KICK-OUT PROFILE IN A WAFER WITH BOTH FACES OPEN

1. Result

A dopant M enters a wafer of thickness L through both faces and becomes substitutional by the kick-out reaction. Let x be the distance from the mid-plane, so that the faces lie at x = ±L/2, and let C(x,t) be the substitutional concentration, with equilibrium value C_eq. The effective diffusivity is

D_eff = D* (C_eq/C)²,  D* = D_I I_eq/C_eq,

where D_I is the diffusivity of the self-interstitials and I_eq their equilibrium concentration. For an initially empty wafer and a mid-plane concentration C_m ≪ C_eq, the profile at fixed |x| < L/2 is

C_m(t) = (2C_eq/L) √(π D* t),  (A)

2|x|/L = erf(√(ln(C/C_m))).  (B)

Here erf(z) = (2/√π) ∫₀ᶻ exp(−y²) dy. Solved for C, equation (B) reads

C(x,t) = C_m(t) exp{[erf⁻¹(2|x|/L)]²}.

The shape is fixed, and time enters through the factor C_m alone.

2. Premises

P1. The problem is one-dimensional and isothermal. D_I, I_eq and C_eq are constants, and electric fields and charge effects are left out.

P2. Interstitial dopant M_i, substitutional dopant M_s and self-interstitials I exchange by M_i ⇌ M_s + I. M_s is immobile. The interior has no other source or sink of self-interstitials.

P3. The reaction is in local equilibrium, and M_i has its equilibrium concentration throughout the wafer during the anneal.

P4. The faces hold the self-interstitial concentration at I_eq.

P5. The rate of change of the self-interstitial concentration is dropped beside that of C. The resulting equation is taken as the model from t = 0.

P6. The empty wafer is the limit ε → 0 of a wafer that starts with the uniform concentration C = ε > 0.

3. From the reaction to the diffusion equation

Let I(x,t) be the self-interstitial concentration. By the law of mass action, the product C·I divided by the concentration of M_i is constant. Premise P3 fixes that last concentration at its equilibrium value, hence

C I = C_eq I_eq,  I = C_eq I_eq/C.  (1)

At the faces I = I_eq, so equation (1) gives C = C_eq there.

Let G be the net number of kick-out events per volume and time. Each event creates one M_s and one I:

∂C/∂t = G,  ∂I/∂t = D_I ∂²I/∂x² + G.

Subtraction removes G:

∂C/∂t − ∂I/∂t = −D_I ∂²I/∂x².

With equation (1), ∂I/∂t = −(C_eq I_eq/C²) ∂C/∂t and ∂I/∂x = −(C_eq I_eq/C²) ∂C/∂x. Therefore

(1 + C_eq I_eq/C²) ∂C/∂t = ∂/∂x [D_I C_eq I_eq C⁻² ∂C/∂x].  (2)

Premise P5 drops the second term in the bracket on the left. Since D_I C_eq I_eq = D* C_eq², what remains is

∂C/∂t = ∂/∂x [D* (C_eq/C)² ∂C/∂x].  (3)

This is the stated D_eff. Its rise at small C has a direct origin: by equation (1), a given relative change of C produces a larger change of I where C is smaller.

4. Separation of time and position

Put ξ = 2x/L and look for a solution

C = C_m(t) g(ξ),  g(0) = 1,  g′(0) = 0.

The condition on g′ expresses the mirror symmetry of the wafer. For C_m ≪ C_eq the face value C_eq/C_m of g is large. The limiting problem therefore has g → ∞ at ξ = ±1; section 6 proves that this replacement gives the correct limit.

Since ∂/∂x = (2/L) d/dξ, equation (3) becomes

C_m′ g = (4D* C_eq²/L²) C_m⁻¹ (g′/g²)′.

Multiply by C_m L²/(4D* C_eq² g):

L² C_m C_m′/(4D* C_eq²) = (g′/g²)′/g = κ.  (4)

The left side depends on t and the middle expression on ξ, so both equal a constant κ. It is positive because C_m grows. Integration over time from C_m(0) = 0 gives

C_m² = 8κ D* C_eq² t/L².  (5)

5. Shape of the profile and value of κ

Set u = 1/g. Then g′/g² = −u′, and the spatial part of equation (4) becomes

u″ = −κ/u,  u(0) = 1,  u′(0) = 0,  u(1) = 0.  (6)

Multiply by u′ and integrate from the mid-plane, where u = 1 and u′ = 0:

½ u′² = κ ln(1/u).

Since u″ < 0 and u′(0) = 0, the slope is negative for 0 < ξ < 1:

u′ = −√(2κ ln(1/u)).  (7)

Now define s = √(ln(1/u)) = √(ln g), which runs from 0 at the mid-plane to ∞ at the face. Then u = exp(−s²) and du = −2 exp(−s²) s ds. Equation (7) reads du = −√(2κ) s dξ, so

dξ = √(2/κ) exp(−s²) ds.

Integration from the mid-plane gives

ξ = √(2/κ) (√π/2) erf(s).

At the face ξ = 1 and erf(s) → 1. This requires √(π/(2κ)) = 1, or

κ = π/2.

Hence ξ = erf(s) for ξ ≥ 0. With s = √(ln(C/C_m)) and the mirror symmetry, this is equation (B). Inserting κ into equation (5) gives C_m² = 4π D* C_eq² t/L², whose positive root is equation (A).

Check at the mid-plane. For small s, erf(s) ≈ (2/√π) s and g ≈ 1 + s², so

C ≈ C_m (1 + πx²/L²),  ∂²C/∂x² = 2πC_m/L² at x = 0.

There ∂C/∂x = 0, and equation (3) yields C_m′ = D* (C_eq/C_m)² · 2πC_m/L². Thus C_m C_m′ = 2πD* C_eq²/L², which agrees with the time derivative of C_m²/2 from equation (A).

Check of the dopant balance. The amount per area between the mid-plane and the position labelled by s is

N = (L C_m/2) ∫₀ˢ exp(y²) (2/√π) exp(−y²) dy = L C_m s/√π.

The inward flux at this position is

J = D* (C_eq/C)² ∂C/∂x = 2√π D* C_eq² s/(L C_m).

At fixed x the label s is constant, so dN/dt = L C_m′ s/√π. With C_m′ = 2πD* C_eq²/(L² C_m) this equals J. Since the flux through the mid-plane vanishes by symmetry, the dopant is conserved.

6. Why the face value may be taken to infinity

The wafer has C = C_eq at its faces, while the separated solution diverges there. The two can be compared rigorously within equation (3).

Write equation (3) as ∂C/∂t = ∂²Φ/∂x² with Φ(C) = −D* C_eq²/C, which increases with C. For positive solutions the parabolic comparison principle applies: two solutions that are ordered initially and at the boundaries stay ordered.

Let Ĉ be the solution with face value C_eq and uniform initial value ε < C_eq. The same principle, applied with the constant solutions ε and C_eq, gives ε ≤ Ĉ ≤ C_eq.

Upper bound. The function

U = √(ε² + C_m(t)²) g(ξ)

solves equation (3), because its amplitude has the same derivative of its square as C_m. Initially U = εg ≥ ε. Close to the faces U exceeds C_eq at all times. Hence Ĉ ≤ U.

Lower bound. Fix the final time t and choose q between 0 and 1 such that

q C_m(t) g(q) = C_eq.  (8)

The left side rises continuously from 0 to ∞ as q goes from 0 to 1, so there is one such q. Consider the separated solution for the larger thickness L/q. By equation (A) its mid-plane value is qC_m, so at an earlier or equal time τ ≤ t it is

V(x,τ) = q C_m(τ) g(qξ).

At the faces of the actual wafer, V = qC_m(τ)g(q) ≤ C_eq, because C_m increases with time. For sufficiently small τ, V lies below ε throughout the wafer and hence below Ĉ. Comparison from such a time onward gives V ≤ Ĉ up to time t.

Now let ε → 0. By comparison Ĉ decreases with ε, and V bounds it from below, so the limit C exists and satisfies

q C_m g(qξ) ≤ C(x,t) ≤ C_m g(ξ).  (9)

Equation (8) implies g(q) > C_eq/C_m. As C_m/C_eq → 0, g(q) therefore diverges and q → 1. At every fixed |ξ| < 1 the ratio of the two bounds in (9) tends to 1. This proves (A) and (B) in the stated limit. At the mid-plane, the true solution of equation (3) lies between qC_m and C_m.

7. Condition on the dropped interstitial term

The term dropped from equation (2) has the relative size C_eq I_eq/C². On the closed profile C ≥ C_m, so this ratio is largest at the mid-plane, where equation (A) gives

C_eq I_eq/C_m² = L²/(4π D_I t).  (10)

The ratio is small when t ≫ L²/(4πD_I). At earlier times equation (3) rests on premise P5 as a model assumption.

Substituting D* into equation (A) gives the equivalent form

C_m = (2/L) √(π D_I I_eq C_eq t).

At fixed anneal time C_m is inversely proportional to L, and at fixed thickness it grows as √t. If C_m, C_eq, L and t are known, the inverse relation is

D* = L² C_m²/(4π C_eq² t).

8. Numerical illustration: model of platinum in a silicon wafer

A silicon wafer of thickness L = 725 µm is annealed at 900 °C for 24 h with platinum supplied at both faces. Platinum is represented by the kick-out model of section 2. The parameters at this temperature are assumed:

C_eq = 2 × 10¹⁶ cm⁻³
I_eq = 10¹⁰ cm⁻³
D_I = 10⁻⁶ cm²/s

The results below are those of the model.

Step 1. The diffusivity prefactor is D* = D_I I_eq/C_eq = 5.00 × 10⁻¹³ cm²/s.

Step 2. Equation (A) gives C_m = 2.03 × 10¹⁴ cm⁻³, and thus C_m/C_eq = 0.0102.

Step 3. Equation (B) gives the profile. Halfway between mid-plane and face, at |x| = L/4, the concentration is 1.26 C_m, or 2.55 × 10¹⁴ cm⁻³. Higher levels are reached at these depths below each face:

C = 2 C_m at 86.6 µm
C = 5 C_m at 26.4 µm
C = 10 C_m at 11.6 µm

Step 4. Equation (8) gives 1 − q = 0.0024. Within equation (3), the finite face concentration therefore lowers the mid-plane value by less than one hundredth. At the depth listed for 10 C_m, the bounds (9) place the concentration between 9.38 C_m and 10 C_m.

Step 5. The characteristic time L²/(4πD_I) is 418 s. At the end of the anneal, the ratio (10) is 0.0048, also below one hundredth.

The plot below shows the profile from equations (A) and (B) for |x| ≤ 350 µm after 1.5 h, 6 h and 24 h, with L = 725 µm and the assumed parameters above held fixed. On the logarithmic scale the three curves have the same shape, and each fourfold increase in time shifts it upward by a factor of 2. For the earliest curve the ratio (10) is still 0.077, so the neglect of the interstitial term is less accurate there.

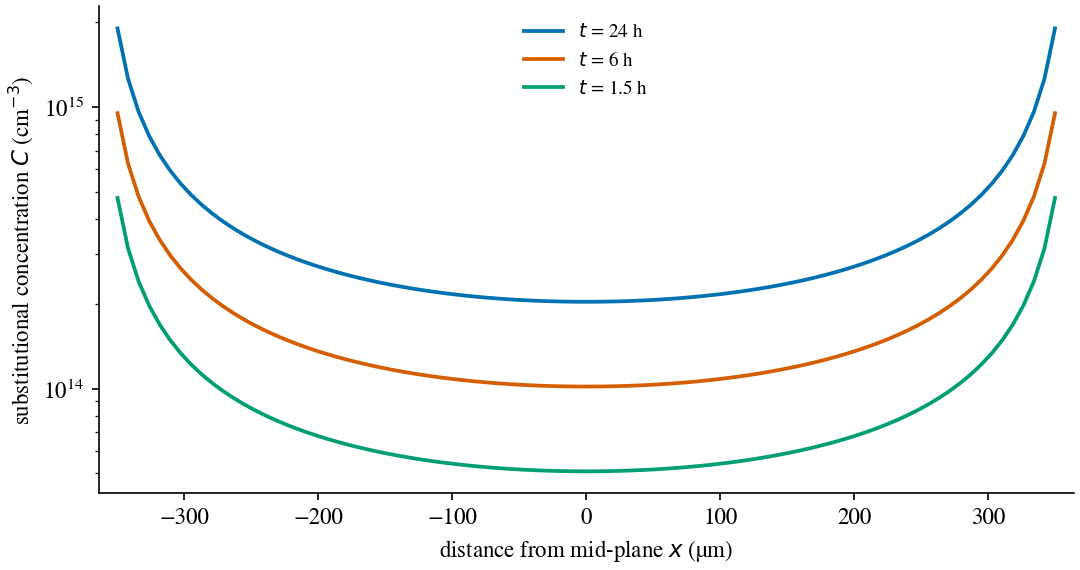

For this model wafer the mid-plane concentration after the anneal is C_m = 2.03 × 10¹⁴ cm⁻³.